\section{Twin laws and classes of domain pairs from double cosets}

\subsection{Premises and conventions}

Let $G$ be the finite point group of a parent crystal. A transition that lowers the symmetry produces a state $S_1$, described by a macroscopic quantity such as a polar vector or a strain tensor. The group acts on states from the left, and in a product $gh$ the operation $h$ acts first. The symmetry group of $S_1$ within $G$ is its stabilizer
\begin{equation}
F=\{g\in G:\ gS_1=S_1\}.
\end{equation}
The domain states are the distinct images $gS_1$ with $g\in G$. States that differ by a translation alone are identified, because point operations alone are considered.

Two operations give the same state when $aS_1=bS_1$, that is, when $a^{-1}b\in F$, or $aF=bF$. The states therefore correspond one to one to the left cosets of $F$, and their number is
\begin{equation}
n=\frac{|G|}{|F|}.
\label{eq:n}
\end{equation}

An ordered domain pair is a pair $(A,B)$ of domain states, where $A=B$ is admitted and called the trivial pair. Two ordered pairs are equivalent, and belong to the same class, if one operation $g\in G$ carries the first to the second:
\begin{equation}
(A',B')=(gA,gB).
\end{equation}
The twin law of the pair $(S_1,gS_1)$ is here the set of all operations of $G$ that carry $S_1$ to $gS_1$. By the argument above, this set is the coset $gF$.

\subsection{Classes of pairs are double cosets}

The double coset of $g$ is the set $FgF=\{fgf':\ f,f'\in F\}$. To the ordered pair $(aS_1,bS_1)$ assign the double coset
\begin{equation}
\Phi(aS_1,bS_1)=F\,a^{-1}b\,F .
\label{eq:phi}
\end{equation}
Four steps show that $\Phi$ is a one-to-one map from the classes of ordered pairs to the double cosets.

\emph{The assignment is well defined.} The same states are described by $af$ and $bf'$ with $f,f'\in F$. Then $(af)^{-1}(bf')=f^{-1}a^{-1}bf'$, which lies in the same double coset.

\emph{Equivalent pairs have the same image.} For $g\in G$, the pair $(gaS_1,gbS_1)$ gives $(ga)^{-1}(gb)=a^{-1}b$.

\emph{Pairs with the same image are equivalent.} Let $c^{-1}d=f\,a^{-1}b\,f'$ with $f,f'\in F$, and put $g=cfa^{-1}$. Then
\begin{align}
g\,aS_1&=cfS_1=cS_1,\\
g\,bS_1&=c\,(fa^{-1}b)\,S_1=c\,(c^{-1}d\,f'^{-1})\,S_1=dS_1 .
\end{align}
Thus $g$ carries $(aS_1,bS_1)$ to $(cS_1,dS_1)$.

\emph{Every double coset occurs.} The pair $(S_1,gS_1)$ has the image $FgF$.

Each class contains pairs whose first member is $S_1$, since $a^{-1}$ carries $(aS_1,bS_1)$ to $(S_1,a^{-1}bS_1)$. Two such pairs are equivalent exactly when an element of $F$ connects their second members. A double coset is therefore the union of the twin laws $fgF$, $f\in F$, that belong to one orbit of $F$ on the domain states. The stabilizer of $gS_1$ is $gFg^{-1}$, so by the orbit-stabilizer theorem this orbit has
\begin{equation}
k=\frac{|F|}{|F\cap gFg^{-1}|}
\label{eq:k}
\end{equation}
members. The double coset has $k|F|$ elements, and the class has $nk$ ordered pairs, because each of the $n$ states occurs equally often as first member.

\subsection{Number of classes}

Let $\chi(g)$ be the number of domain states left fixed by $g$. This is the character of the permutation representation of $G$ on the states. An ordered pair is fixed by $g$ when both members are fixed, so $g$ fixes $\chi(g)^2$ ordered pairs. The Cauchy--Frobenius lemma states that the number of orbits of a finite group equals the average number of fixed objects. Applied to ordered pairs, it gives the number $r$ of double cosets:
\begin{equation}
r=\frac{1}{|G|}\sum_{g\in G}\chi(g)^2 .
\label{eq:r}
\end{equation}
Since the classes also correspond to the orbits of $F$ on the states, the same lemma applied to $F$ gives
\begin{equation}
r=\frac{1}{|F|}\sum_{f\in F}\chi(f).
\label{eq:rF}
\end{equation}
Both counts include the class of trivial pairs, whose double coset is $F$ itself.

\subsection{Transposable pairs}

A pair $(A,B)$ is called transposable if it is equivalent to $(B,A)$. By Eq.~\eqref{eq:phi}, the pair $(S_1,gS_1)$ belongs to $FgF$ and the exchanged pair $(gS_1,S_1)$ to $Fg^{-1}F$. Hence
\begin{equation}
(S_1,gS_1)\ \text{is transposable}\iff FgF=Fg^{-1}F=(FgF)^{-1}.
\end{equation}
An equivalent criterion uses a single operation. If $h$ exchanges the two states, then $hS_1=gS_1$, so $h\in gF$, and $h^2S_1=h(gS_1)=S_1$, so $h^2\in F$. Conversely, an $h\in gF$ with $h^2\in F$ carries $S_1$ to $gS_1$ and $gS_1=hS_1$ to $S_1$. A pair is thus transposable exactly when its twin law contains an operation whose square lies in $F$.

The number $s_{\mathrm t}$ of double cosets equal to their inverse follows from counting unordered pairs $\{A,B\}$, again with $A=B$ admitted. An operation $g$ fixes such a pair in two ways. It may fix both members, which gives $\chi(g)[\chi(g)+1]/2$ pairs. Or it may exchange two different members, which are then fixed by $g^2$ but not by $g$; this gives $[\chi(g^2)-\chi(g)]/2$ pairs. The sum is
\begin{equation}
\tfrac12\left[\chi(g)^2+\chi(g^2)\right].
\label{eq:unordered}
\end{equation}
Averaging over $G$ gives the number of classes of unordered pairs. That number is also $(r+s_{\mathrm t})/2$: a double coset equal to its inverse gives one unordered class, while two different, mutually inverse double cosets merge into one. Comparison with Eq.~\eqref{eq:r} yields
\begin{equation}
s_{\mathrm t}=\frac{1}{|G|}\sum_{g\in G}\chi(g^2).
\label{eq:s}
\end{equation}

\subsection{Subgroups of the cubic group}

Take $G=O_h$ and Cartesian axes $x,y,z$ along the cube axes. Its elements are the signed permutation matrices, 6 permutations times 8 choices of sign, so $|G|=48$. Consider four kinds of domain state.

A polar vector along $[001]$ has the stabilizer $C_{4v}$, one along $[111]$ has $C_{3v}$, and one along $[110]$ has $C_{2v}$. The domain states are the 6, 8 and 12 vectors of the respective star. A rotation fixes the vectors along its axis, a reflection fixes those in its plane, and the inversion and the rotoinversions $\bar3$ and $\bar4$ fix none.

The fourth state is the strain
\begin{equation}
\varepsilon_1=\begin{pmatrix}e_1&0&s\\0&e_2&0\\s&0&e_3\end{pmatrix},\qquad e_1,e_2,e_3\ \text{distinct},\quad s\neq0 .
\label{eq:strain}
\end{equation}
An operation $g$ transforms it to $g\varepsilon_1g^{\mathsf T}$. To leave it fixed, a signed permutation must not permute the axes, since the diagonal elements are distinct, and it must give $x$ and $z$ the same sign. What remains is the identity, the inversion, the twofold rotation about $y$ and the reflection $y\to-y$. The stabilizer is $C_{2h}$ with its axis along a cube axis, and Eq.~\eqref{eq:n} gives $n=12$. These states are the 6 arrangements of the diagonal elements, each with 2 signs of the shear, where the shear lies in the plane normal to the axis that carries $e_2$.

A twofold rotation about a cube axis, or a reflection in a cube plane, fixes the 4 strain states whose shear plane is normal to that axis or parallel to that cube plane, and reverses the shear of the others. The inversion fixes all 12 states, and every operation that permutes the axes fixes none. The characters are as follows, where a prime marks axes along $\langle110\rangle$ and planes normal to them, and the number before a symbol is the number of elements in the class.
\begin{center}
\begin{tabular}{lcccccccccc}
$F$ & $1$ & $8\,(3)$ & $3\,(2)$ & $6\,(4)$ & $6\,(2')$ & $\bar1$ & $8\,(\bar3)$ & $3\,(m)$ & $6\,(\bar4)$ & $6\,(m')$\\ \hline
$C_{4v}$ & 6 & 0 & 2 & 2 & 0 & 0 & 0 & 4 & 0 & 2\\
$C_{3v}$ & 8 & 2 & 0 & 0 & 0 & 0 & 0 & 0 & 0 & 4\\
$C_{2v}$ & 12 & 0 & 0 & 0 & 2 & 0 & 0 & 4 & 0 & 2\\
$C_{2h}$ & 12 & 0 & 4 & 0 & 0 & 12 & 0 & 4 & 0 & 0
\end{tabular}
\end{center}
Equation~\eqref{eq:r} then gives
\begin{align}
r(C_{4v})&=\frac{6^2+3\cdot2^2+6\cdot2^2+3\cdot4^2+6\cdot2^2}{|G|}=3,\\
r(C_{3v})&=\frac{8^2+8\cdot2^2+6\cdot4^2}{|G|}=4,\\
r(C_{2v})&=\frac{12^2+6\cdot2^2+3\cdot4^2+6\cdot2^2}{|G|}=5,\\
r(C_{2h})&=\frac{2\,(12^2+3\cdot4^2)}{|G|}=8 .
\end{align}

For Eq.~\eqref{eq:s} the squares are needed. The identity, the inversion, the twofold rotations and the reflections, 20 elements together, have the identity as their square. The 12 elements of the classes $4$ and $\bar4$ have squares in the class $3\,(2)$, and the 16 elements of the classes $3$ and $\bar3$ have squares in the class $8\,(3)$. Hence
\begin{equation}
s_{\mathrm t}=\frac{20\,\chi(1)+12\,\chi(2)+16\,\chi(3)}{|G|},
\end{equation}
which equals 3, 4, 5 and 6 in the order of the table. All pairs are transposable for the three polar subgroups. For $C_{2h}$ two double cosets are not equal to their inverse.

\subsection{Transposability and coherent walls}

Let the states be strains $\varepsilon_A$ and $\varepsilon_B$, with $\Delta=\varepsilon_A-\varepsilon_B\neq0$. In linear strain theory, a plane with normal $\mathbf n$ is a coherent wall if both strains change the length of every vector $\mathbf x$ in the plane equally:
\begin{equation}
\mathbf x^{\mathsf T}\Delta\,\mathbf x=0\quad\text{for all }\mathbf x\cdot\mathbf n=0 .
\end{equation}
Orthogonal transformations preserve the trace, so $\operatorname{tr}\Delta=0$. Under this condition a coherent wall exists exactly when $\det\Delta=0$. To prove this, first let a wall exist. A quadratic form that vanishes on the plane contains the linear factor $\mathbf n\cdot\mathbf x$, so
\begin{equation}
\mathbf x^{\mathsf T}\Delta\,\mathbf x=(\mathbf n\cdot\mathbf x)(\mathbf a\cdot\mathbf x),\qquad
\Delta=\tfrac12(\mathbf n\mathbf a^{\mathsf T}+\mathbf a\mathbf n^{\mathsf T}).
\end{equation}
A nonzero vector perpendicular to both $\mathbf n$ and $\mathbf a$ is annihilated by $\Delta$, hence $\det\Delta=0$. Conversely, if the determinant and the trace vanish, the eigenvalues are $\lambda,0,-\lambda$ with $\lambda\neq0$. With coordinates $\xi,\eta$ along the eigenvectors of $\lambda$ and $-\lambda$, the form is $\lambda(\xi-\eta)(\xi+\eta)$. It vanishes on two mutually perpendicular planes.

If an operation $h$ exchanges the states, then $h\Delta h^{\mathsf T}=-\Delta$. In three dimensions $\det(-\Delta)=-\det\Delta$, while $\det(h\Delta h^{\mathsf T})=\det\Delta$. Therefore $\det\Delta=0$, and every nontrivial transposable pair of strain states has two perpendicular coherent walls.

\subsection{Illustration: monoclinic variants in a model of ZrO$_2$}

As a model of a crystallite in a ZrO$_2$ gate oxide, assume a parent with $G=O_h$ and monoclinic variants with $F=C_{2h}$, the twofold axis lying along a cube axis. The strain has the form of Eq.~\eqref{eq:strain} with the assumed components $e_1=0.01$, $e_2=0.02$, $e_3=0.04$ and $s=0.06$. The 12 variants have 8 classes of ordered pairs. Acting with one operation $g$ from each double coset on $\varepsilon_1$ gives, with $\Delta=\varepsilon_1-g\varepsilon_1g^{\mathsf T}$:
\begin{center}
\begin{tabular}{lccl}
$g$ & $k$ & transposable & $\mathbf x^{\mathsf T}\Delta\,\mathbf x$\\ \hline
$1$ & 1 & yes & $0$\\
$2_{[100]}$ & 1 & yes & $4xz\,s$\\
$2_{[101]}$ & 1 & yes & $(e_3-e_1)(z-x)(z+x)$\\
$4_{[010]}$ & 1 & yes & $(e_3-e_1)(z^2-x^2)+4xz\,s$\\
$2_{[011]}$ & 2 & yes & $(y+z)[2sx+(e_3-e_2)(z-y)]$\\
$2_{[110]}$ & 2 & yes & $(x+y)[2sz+(e_2-e_1)(y-x)]$\\
$3_{[111]}$ & 2 & no & no linear factor\\
$3_{[111]}^{-1}$ & 2 & no & no linear factor
\end{tabular}
\end{center}
Here $4_{[010]}$ carries $z$ to $x$ and $x$ to $-z$, and $3_{[111]}$ carries $x$ to $y$, $y$ to $z$ and $z$ to $x$. The values of $k$ add up to 12, as they must. The fourfold rotation exchanges its two states because its square is the twofold rotation about $y$, an element of $F$.

For $g=2_{[011]}$ one wall has the normal $[011]$, fixed by symmetry. The other has the normal $(2s,\,e_2-e_3,\,e_3-e_2)$, which makes with $[100]$ the angle
\begin{equation}
\theta=\arctan\frac{e_3-e_2}{\sqrt2\,s}=13.3^\circ .
\end{equation}

For $g=3_{[111]}$ the strain difference and its determinant are
\begin{align}
\Delta&=\begin{pmatrix}e_1-e_3&-s&s\\-s&e_2-e_1&0\\s&0&e_3-e_2\end{pmatrix},\\
\det\Delta&=-(e_3-e_1)\left[(e_2-e_1)(e_3-e_2)+s^2\right].
\label{eq:det}
\end{align}
With $e_1<e_2<e_3$ the determinant is negative, so no coherent wall exists. The eigenvalues satisfy
\begin{equation}
\lambda^3-\tfrac12\operatorname{tr}(\Delta^2)\,\lambda-\det\Delta=0,
\end{equation}
and the middle one is $0.0148$, where a coherent wall would require zero. The inverse rotation gives the same pairs in exchanged order, and equivalent pairs have the same determinant.

Whereas the transposable pair with $g=2_{[011]}$ keeps a middle eigenvalue of zero at every shear, that of the pair with $g=3_{[111]}$ stays positive and rises with $s$. The figure shows both eigenvalues as functions of $s$, with $e_1=0.01$, $e_2=0.02$ and $e_3=0.04$ held fixed.

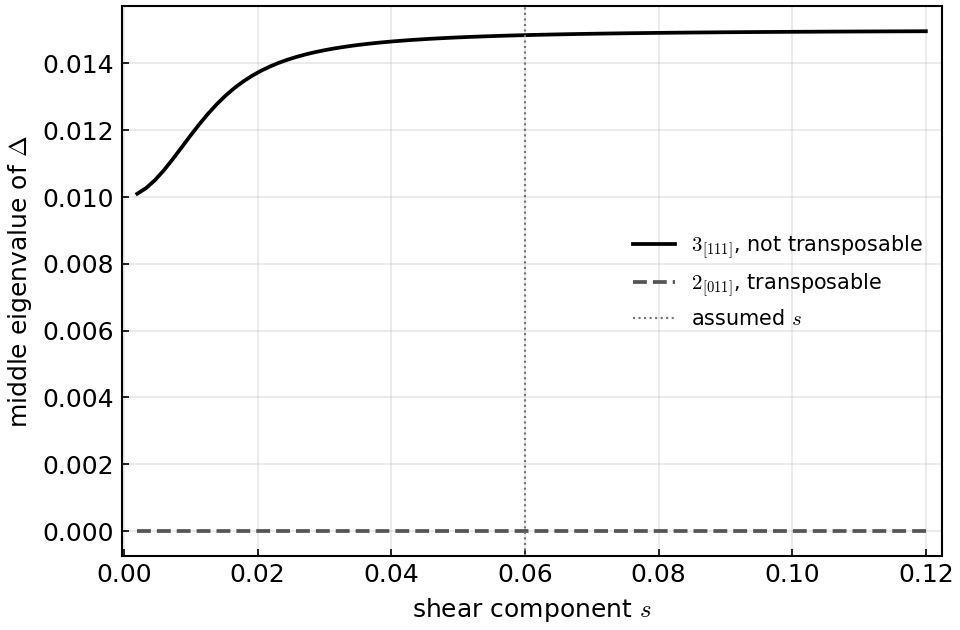

Each of the two classes that are not transposable has $nk=12\cdot2=24$ ordered pairs, and together they form 24 unordered pairs. The 12 variants form $12\cdot11/2=66$ unordered pairs of different states. In this model, a fraction
\begin{equation}
\frac{24}{66}=0.364
\end{equation}
of all pairs of different variants thus has no coherent wall, and each of the remaining pairs has two.